# Appendix: Impulsive kick strength and post-pulse alignment of a linear rotor

## Premises and conventions

The molecule is a rigid linear rotor with moment of inertia $I$ and no electronic or vibrational angular momentum. Its free Hamiltonian is

$$H_0=B\hat J^2,\qquad B=\frac{\hbar^2}{2I},$$

so that $B$ is an energy and $\hat J$ is dimensionless. The eigenstates $|J,M\rangle$ are the spherical harmonics $Y_{JM}$ in the Condon–Shortley convention, with energies $BJ(J+1)$. There are no collisions. Units are SI.

The light is linearly polarised along $z$, with field $E(t)=E_0(t)\cos\omega_L t$. The envelope $E_0$ is the amplitude of the oscillation; it is centred at $t=0$ and has duration $\tau$. The carrier frequency $\omega_L$ is large compared with $1/\tau$ and with the rotational frequencies. The light is nonresonant and causes no vibrational or electronic excitation. The polarisabilities along and across the molecular axis, $\alpha_\parallel$ and $\alpha_\perp$, are real, and $\Delta\alpha=\alpha_\parallel-\alpha_\perp>0$.

With $\theta$ the angle between the molecular axis and $z$, we write $C=\cos^2\theta$ and call $A(t)=\langle C\rangle$ the alignment. An isotropic distribution has $A=1/3$.

## Problem 1. The kick operator

*Find the propagator of the pulse in the limit of short duration, and express its strength through the fluence of a Gaussian pulse.*

**Solution.** The polarisability along the field is $\alpha_{zz}=\alpha_\perp+\Delta\alpha\cos^2\theta$, and the energy of the induced dipole is $-\tfrac12\alpha_{zz}E^2$. An average over the optical cycle replaces $\cos^2\omega_Lt$ by $1/2$ and removes any term linear in $E$, such as that of a permanent dipole. This leaves

$$V(\theta,t)=-\tfrac14E_0^2(t)\left(\alpha_\perp+\Delta\alpha\cos^2\theta\right).$$

The term in $\alpha_\perp$ is independent of orientation. It contributes an overall phase and is dropped.

Write $\Delta\alpha E_0^2(t)/4\hbar=(P/\tau)\,g(\xi)$, where $\xi=t/\tau$ and the shape function $g$ has unit area. The Schrödinger equation becomes

$$i\frac{\partial\psi}{\partial\xi}=\left[\frac{B\tau}{\hbar}\hat J^2-P\,g(\xi)\,C\right]\psi .$$

The impulsive limit is $B\tau/\hbar\to0$ at fixed $P$ and fixed initial state. In this limit the bracket is a multiple of $C$ at every instant and commutes with itself at different times. Integration across the pulse gives $\psi(0^+)=U\psi(0^-)$, with

$$U=\exp\left(iP\cos^2\theta\right),\qquad P=\frac{\Delta\alpha}{4\hbar}\int_{-\infty}^{\infty}E_0^2(t)\,dt. \tag{1}$$

The dimensionless number $P$ is the kick strength. Since $U$ multiplies the wavefunction by a phase, it leaves the angular distribution unchanged: $A(0^+)=A(0^-)$. Alignment develops in the free rotation that follows.

The cycle-averaged intensity is $S=\tfrac12c\varepsilon_0E_0^2$. For a Gaussian pulse, $S=S_0\exp(-4\ln2\,t^2/\tau^2)$, the duration $\tau$ is the full width at half maximum of the intensity. In terms of the fluence $F=\int S\,dt$ and the polarisability volume $\Delta\alpha'=\Delta\alpha/4\pi\varepsilon_0$,

$$P=\frac{2\pi\,\Delta\alpha'F}{\hbar c},\qquad F=S_0\tau\sqrt{\frac{\pi}{4\ln2}}. \tag{2}$$

## Problem 2. Selection rules and revivals

*Find the matrix elements of $C$, and from them the form of $A(t)$ after a kick of any strength.*

**Solution.** The spherical harmonics obey the recurrence

$$\cos\theta\,|J,M\rangle=q_{J+1}|J+1,M\rangle+q_J|J-1,M\rangle,\qquad q_J=\sqrt{\frac{J^2-M^2}{4J^2-1}} .$$

Applying it twice shows that $C$ conserves $M$ and changes $J$ by $0$ or $\pm2$. The diagonal element is $a_{JM}=q_J^2+q_{J+1}^2$, and the element between $J$ and $J+2$ is $b_{JM}=q_{J+1}q_{J+2}$:

$$a_{JM}=\frac13+\frac23\,\frac{J(J+1)-3M^2}{(2J-1)(2J+3)},\qquad b_{JM}=\frac{1}{2J+3}\sqrt{\frac{[(J+1)^2-M^2][(J+2)^2-M^2]}{(2J+1)(2J+5)}} . \tag{3}$$

Every power of $C$, and hence $U$, conserves $M$ and the parity of $J$. The problem separates into blocks labelled by these two quantities.

Let $\rho_0$ be the density operator before the kick and $\rho=U\rho_0U^\dagger$ the one just after it, with elements $\rho^M_{J'J}$ in the block $M$. Free rotation multiplies $\rho^M_{J+2,J}$ by $e^{-i\omega_Jt}$, where

$$\omega_J=\frac{B(4J+6)}{\hbar}$$

is the frequency of the rotational Raman transition $J\to J+2$. Taking the trace with $C$ gives

$$A(t)=\bar A+2\,\mathrm{Re}\sum_{J,M}b_{JM}\,\rho^M_{J+2,J}\,e^{-i\omega_Jt},\qquad \bar A=\sum_{J,M}a_{JM}\,\rho^M_{JJ}. \tag{4}$$

The populations fix the time average $\bar A$, and the coherences fix the oscillation about it.

Define the revival time $t_r=\pi\hbar/B$. Then $\omega_Jt_r=2\pi(2J+3)$, and $2J+3$ is odd. Each exponential in (4) therefore returns to its value after $t_r$ and changes sign after $t_r/2$:

$$A(t+t_r)=A(t),\qquad A(t+t_r/2)=2\bar A-A(t). \tag{5}$$

## Problem 3. A weak kick from the ground state

*For a rotor initially in $J=0$ and $P\ll1$, find $A(t)$ to first order in $P$ and the leading shift of $\bar A$.*

**Solution.** Equation (3) gives $a_{00}=1/3$ and $b_{00}=2/(3\sqrt5)$. Expanding $U=1+iPC+O(P^2)$,

$$\psi(0^+)=\left(1+\frac{iP}{3}\right)|0,0\rangle+\frac{2iP}{3\sqrt5}\,|2,0\rangle+O(P^2).$$

To first order the populations are unchanged, and the one coherence is $\rho^0_{20}=iPb_{00}$. In (4) it contributes $2\,\mathrm{Re}\,(iPb_{00}^2e^{-i\omega_0t})=2Pb_{00}^2\sin\omega_0t$. With $b_{00}^2=4/45$ and $\omega_0=6B/\hbar$,

$$A(t)=\frac13+\frac{8P}{45}\sin\frac{6Bt}{\hbar}+O(P^2). \tag{6}$$

The alignment rises from its isotropic value and reaches its first maximum at $t=\pi\hbar/12B=t_r/12$. At this order the kick strength sets the height of the maximum and has no effect on its time.

The population transferred to $J=2$ is $4P^2/45$ to leading order. Since $a_{20}-a_{00}=4/21$, the time average is $\bar A=1/3+16P^2/945$ through second order.

## Problem 4. A weak pulse on a thermal ensemble

*Extend (6) to a temperature $T$ and to a Gaussian pulse of finite duration.*

**Solution.** Each state $|J,M\rangle$ initially has the probability

$$w_J=\frac{g_J}{Z}\,e^{-BJ(J+1)/k_BT},\qquad \sum_J(2J+1)\,w_J=1,$$

where the nuclear-spin weight $g_J$ takes one value for even $J$ and one for odd $J$, and the second relation defines $Z$. The addition theorem, $\sum_M|Y_{JM}|^2=(2J+1)/4\pi$, makes this ensemble isotropic.

Let $C(t)=e^{iH_0t/\hbar}Ce^{-iH_0t/\hbar}$. To first order $U^\dagger C(t)U=C(t)+iP[C(t),C]$, so

$$A(t)=\frac13+iP\,\mathrm{Tr}\left(\rho_0[C(t),C]\right).$$

The pair of states $|J,M\rangle$ and $|J+2,M\rangle$ contributes $-2ib_{JM}^2\sin\omega_Jt$ to the diagonal element of the commutator in the lower state, and the opposite amount in the upper state. Its contribution to $A$ is thus $2P(w_J-w_{J+2})\,b_{JM}^2\sin\omega_Jt$. The sums of $M^2$ and $M^4$ from $-J$ to $J$ give

$$\sum_{M=-J}^{J}b_{JM}^2=\frac{2}{15}\,\frac{(J+1)(J+2)}{2J+3}.$$

At first order, successive parts of a finite pulse contribute additively. The interval $dt'$ supplies a kick $(P/\tau)\,g(t'/\tau)\,dt'$, whose response varies as $\sin\omega_J(t-t')$. For times after the pulse, integration over the Gaussian envelope gives $P\,G_J\sin\omega_Jt$, where $G_J$ is the Fourier transform of the normalised envelope at $\omega_J$. Hence

$$A(t)=\frac13+P\sum_JD_JG_J\sin\omega_Jt+O(P^2), \tag{7}$$

$$D_J=\frac{4}{15}\,\frac{(J+1)(J+2)}{2J+3}\,(w_J-w_{J+2}),\qquad G_J=\exp\left(-\frac{\omega_J^2\tau^2}{16\ln2}\right).$$

At this order the impulsive limit requires $\omega_J\tau\ll1$ for the lines that contribute. For $w_0=1$ and $G_0=1$ the sum reduces to one term with $D_0=8/45$, which is (6).

## Problem 5. Initial slope and energy gain at any strength

*For the thermal ensemble and the kick (1), find $dA/dt$ at $t=0^+$ and the mean energy gained, without expanding in $P$.*

**Solution.** Consider $\psi=UY_{JM}$. The harmonic is a real function of $\theta$ times $e^{iM\phi}$, and $\partial_\theta C=-\sin2\theta$. The polar component of the probability current and the squared gradient on the unit sphere are therefore

$$j_\theta=\frac{\hbar}{I}\,\mathrm{Im}\,(\psi^*\partial_\theta\psi)=-\frac{P\hbar}{I}\sin2\theta\,|Y_{JM}|^2,$$

$$|\nabla\psi|^2=|\nabla Y_{JM}|^2+P^2\sin^22\theta\,|Y_{JM}|^2 .$$

The continuity equation gives $dA/dt=\int j_\theta\,\partial_\theta C\,d\Omega$, and the rotational energy is $B\int|\nabla\psi|^2d\Omega$. After the thermal average, both expressions involve the isotropic mean $\langle\sin^22\theta\rangle=4(1/3-1/5)=8/15$. Thus

$$\left.\frac{dA}{dt}\right|_{0^+}=\frac{8P\hbar}{15I}=\frac{16BP}{15\hbar},\qquad \Delta E=\frac{8}{15}BP^2. \tag{8}$$

Neither quantity depends on temperature. The slope agrees with that of (6), since $(8P/45)(6B/\hbar)=16BP/15\hbar$.

## Problem 6. A strong kick and the classical focus

*For a rotor initially in $J=0$ and $P\gg1$, find the motion of the axis and the time at which the angular density first diverges in the classical limit.*

**Solution.** Introduce the scaled time $s=P\hbar t/I=2BPt/\hbar$. The free Schrödinger equation becomes

$$\frac{i}{P}\frac{\partial\psi}{\partial s}=\frac{\hat J^2}{2P^2}\,\psi ,$$

so that $P\to\infty$ at fixed $s$ is a classical limit. Put $\psi=f\,e^{iPW}$ with real $f$ and $W$. The leading order in $P$ is the Hamilton–Jacobi equation

$$\partial_sW+\tfrac12(\partial_\theta W)^2=0,\qquad W(\theta,0)=\cos^2\theta ,$$

and the next order is the continuity equation for $f^2$. Probability is carried along trajectories with constant velocity $d\theta/ds=-\sin2\theta_0$, where $\theta_0$ is the initial angle. The kick has imparted the angular momentum $-P\hbar\sin2\theta_0$, and

$$\theta(t)=\theta_0-\frac{P\hbar t}{I}\sin2\theta_0=\theta_0-s\sin2\theta_0 . \tag{9}$$

Each axis moves on a meridian towards the nearer pole. Values of $\theta$ outside $[0,\pi]$ describe an axis that has crossed a pole.

The initial density per solid angle is $1/4\pi$. As long as the map is one-to-one, conservation of probability gives

$$n(\theta,s)=\frac{1}{4\pi}\,\frac{\sin\theta_0}{\sin\theta\,\left(1-2s\cos2\theta_0\right)} .$$

The Jacobian $1-2s\cos2\theta_0$ is positive at all angles for $s<1/2$. It first vanishes at $s=1/2$, at the poles, where $n=1/[4\pi(1-2s)^2]$. The focusing time is therefore

$$t_f=\frac{I}{2P\hbar}=\frac{\hbar}{4BP}=\frac{t_r}{4\pi P}. \tag{10}$$

Near the pole, (9) reads $\theta=(1-2s)\theta_0+\tfrac43s\theta_0^3+\dots$ The initial speed is proportional to the initial distance from the pole, so to linear order in $\theta_0$ all these trajectories arrive together at $t_f$.

## Problem 7. Alignment near the focus

*(a) Evaluate $A$ for the classical ensemble (9), following the trajectories through the focus, and locate its maximum. (b) Find the thermal width of the focus in the linearised map.*

**Solution.** (a) By symmetry about the equator one hemisphere suffices:

$$A_{\rm cl}(s)=\int_0^{\pi/2}\cos^2(\theta_0-s\sin2\theta_0)\,\sin\theta_0\,d\theta_0 .$$

Use $\cos^2\theta=(1+\cos2\theta)/2$ and the Jacobi–Anger expansion

$$\cos(2\theta_0-2s\sin2\theta_0)=\sum_{n=-\infty}^{\infty}\mathcal J_n(2s)\cos[2(n-1)\theta_0],$$

where $\mathcal J_n$ is a Bessel function of the first kind. For integer $k$, $\int_0^{\pi/2}\cos2k\theta_0\,\sin\theta_0\,d\theta_0=1/(1-4k^2)$, so

$$A_{\rm cl}(s)=\frac12+\frac12\sum_{n=-\infty}^{\infty}\frac{\mathcal J_n(2s)}{1-4(n-1)^2}. \tag{11}$$

The terms $n=0,\pm1$ give $A_{\rm cl}=1/3+8s/15+O(s^2)$, in agreement with (8).

At the focus the series gives an alignment of 0.586. Its maximum on $0\le s\le2$ is 0.703 and lies at $s_*$ = 1.04. The corresponding time, $t_*=s_*I/P\hbar$, is 2.08 times $t_f$. The maximum comes after the focus because at $t_f$ every trajectory with $0<\theta_0<\pi/2$ is still approaching the pole: there $\theta=\theta_0-\tfrac12\sin2\theta_0>0$.

Equation (11) contains $P$ through $s$ alone. In the classical limit a stronger kick therefore brings this maximum earlier and leaves its height unchanged. For $P$ = 30, the quantum expression (4) gives 0.586 at $t_f$ and 0.703 at $t_*$.

(b) Near the pole use the two-dimensional coordinate $\mathbf x=\theta(\cos\phi,\sin\phi)$. To linear order the kick adds $-\mathbf x_0/t_f$ to the thermal angular velocity $\mathbf v$, and the free motion is uniform:

$$\mathbf x(t)=(1-t/t_f)\,\mathbf x_0+\mathbf v\,t .$$

Classical equipartition gives $\langle v^2\rangle=2k_BT/I$. At $t_f$ the dependence on $\mathbf x_0$ drops out, and the root-mean-square angle is

$$\delta\theta=t_f\sqrt{\frac{2k_BT}{I}}=\frac{1}{2P}\sqrt{\frac{k_BT}{B}} . \tag{12}$$

A narrow focus in a thermal gas thus requires $2P\gg\sqrt{k_BT/B}$ in addition to $P\gg1$.

## Problem 8. A model of CO₂ at 10 K with 100 fs pulses

*Represent CO₂ by a symmetric linear rotor with the assumed parameters $B/hc$ = 0.4 cm⁻¹ and $\Delta\alpha'$ = 2 Å³. Assume also two identical end nuclei of spin zero and a totally symmetric electronic and vibrational state. The gas is at 10 K and receives one Gaussian pulse with $\tau$ = 100 fs. Find the alignment for a weak pulse of peak intensity 2 × 10¹¹ W/cm² and for a strong pulse of 2 × 10¹³ W/cm².*

**Solution.** All the following numbers are those of this model. Exchange of the end nuclei multiplies a rotational state by $(-1)^J$, so Bose symmetry sets $g_J=1$ for even $J$ and $g_J=0$ for odd $J$.

**Scales.** The revival time is $t_r$ = 41.7 ps, and $B\tau/\hbar$ = 0.00753. The thermal ratio is $k_BT/B$ = 17.4, which gives $Z$ = 8.86. By (2), the weak pulse has a fluence of 0.0213 J/cm² and $P$ = 0.0846. The strong pulse has a fluence of 2.13 J/cm² and $P$ = 8.46.

**Weak pulse.** For a molecule in $J=0$, (6) gives an oscillation of amplitude 0.0150 with its first maximum at 3.47 ps. At 10 K the first five terms of (7) are as follows.

| $J$ | Population $(2J+1)w_J$ | $\omega_J/2\pi c$ (cm⁻¹) | $D_J$ | $G_J$ |
|---|---|---|---|---|
| 0 | 0.113 | 2.4 | 0.0059 | 0.9998 |
| 2 | 0.400 | 5.6 | 0.0202 | 0.9990 |
| 4 | 0.321 | 8.8 | 0.0187 | 0.9975 |
| 6 | 0.131 | 12.0 | 0.0082 | 0.9954 |
| 8 | 0.030 | 15.2 | 0.0020 | 0.9926 |

At $t=3t_r/4$ the phase of each line is $3\pi J+9\pi/2$, whose sine is $+1$ for every even $J$. At $t=t_r/4$ the phase is $\pi J+3\pi/2$, whose sine is $-1$. All $D_JG_J$ are positive, so these times are the maximum and the minimum of the first-order signal.

Summing over even $J$ gives $\sum D_J$ = 0.0553, which is 0.311 times the ground-state value $8/45$. The factors $G_J$ lower this sum by 0.22 percent. To first order, $A-1/3$ therefore reaches +0.00467 at 31.3 ps and the opposite value at 10.4 ps.

**Strong pulse.** Equation (8) gives an initial slope of 0.680 ps⁻¹ and an energy gain of 2.20 times $k_BT$. The classical focus (10) occurs at $t_f$ = 392 fs, and the maximum of (11) at $t_*$ = 814 fs, both counted from the pulse centre. The thermal width (12) is 0.246 rad.

The quantum alignment follows from (4). In each block we form the matrix of $C$ from (3) for even $J\le30$, exponentiate it to obtain $U$, and compute $\rho=U\rho_0U^\dagger$. The thermal sum is taken over $|M|\le10$. The omitted states hold a population of 6.2 × 10⁻⁵, which bounds their contribution to $A$ because $0\le C\le1$. The time average follows from (5).

The ratio $\tau/t_f$ is 0.26. To include rotation during the pulse for the initial state $J=0$, we also divide the envelope into nine kicks at the times $k\tau/3$, $k=-4,\dots,4$, with free rotation between them. Their strengths are proportional to $\exp(-4k^2\ln2/9)$ and add up to $P$.

| Treatment | $A(t_f)$ | $A(t_*)$ | $A(3t_r/4)$ | $\bar A$ |
|---|---|---|---|---|
| Classical map at fixed $s$, initially at rest | 0.586 | 0.703 | – | – |
| Quantum, $J=0$, single kick | 0.585 | 0.700 | 0.814 | 0.482 |
| Quantum, $J=0$, nine kicks | 0.589 | 0.711 | 0.814 | 0.483 |
| Quantum, 10 K, single kick | 0.566 | 0.596 | 0.694 | 0.409 |

For the single kick, the thermal gas and the ground-state rotor start with the same slope (8), but the thermal alignment is lower at both $t_f$ and $t_*$. In the impulsive limit the model gas at 10 K, kicked with $P$ = 8.46, goes from $A=1/3$ to 0.566 at the focusing time of 392 fs. It then oscillates about a mean of 0.409 and repeats its motion every 41.7 ps.

The quantum alignment of a rotor starting in $J=0$ closely follows the classical result (11), rising through the focus at $t_f$ and reaching 0.700 at $t_*$. Both curves show $A$ against the time after a single kick with $P$ = 8.46. The two points, for the gas at 10 K and the same kick, lie below the quantum curve by 0.019 at $t_f$ and by 0.10 at $t_*$.

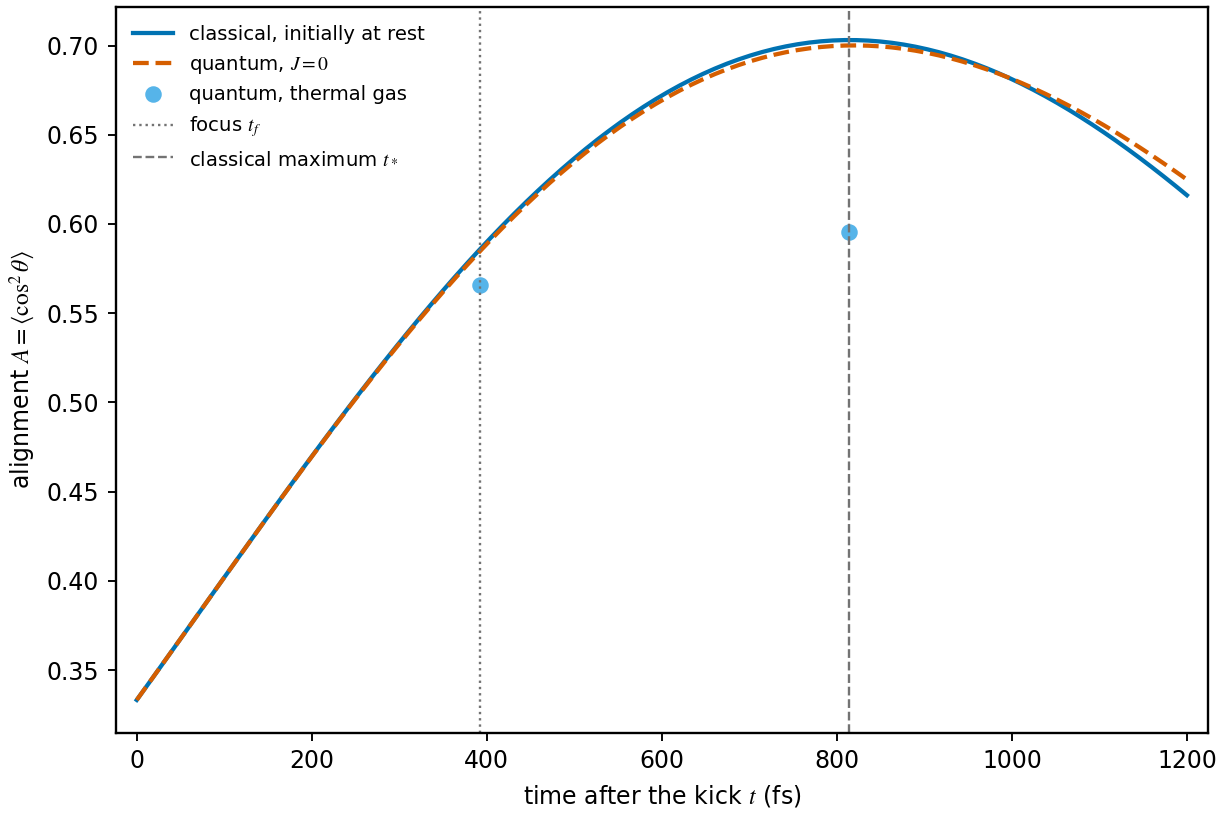

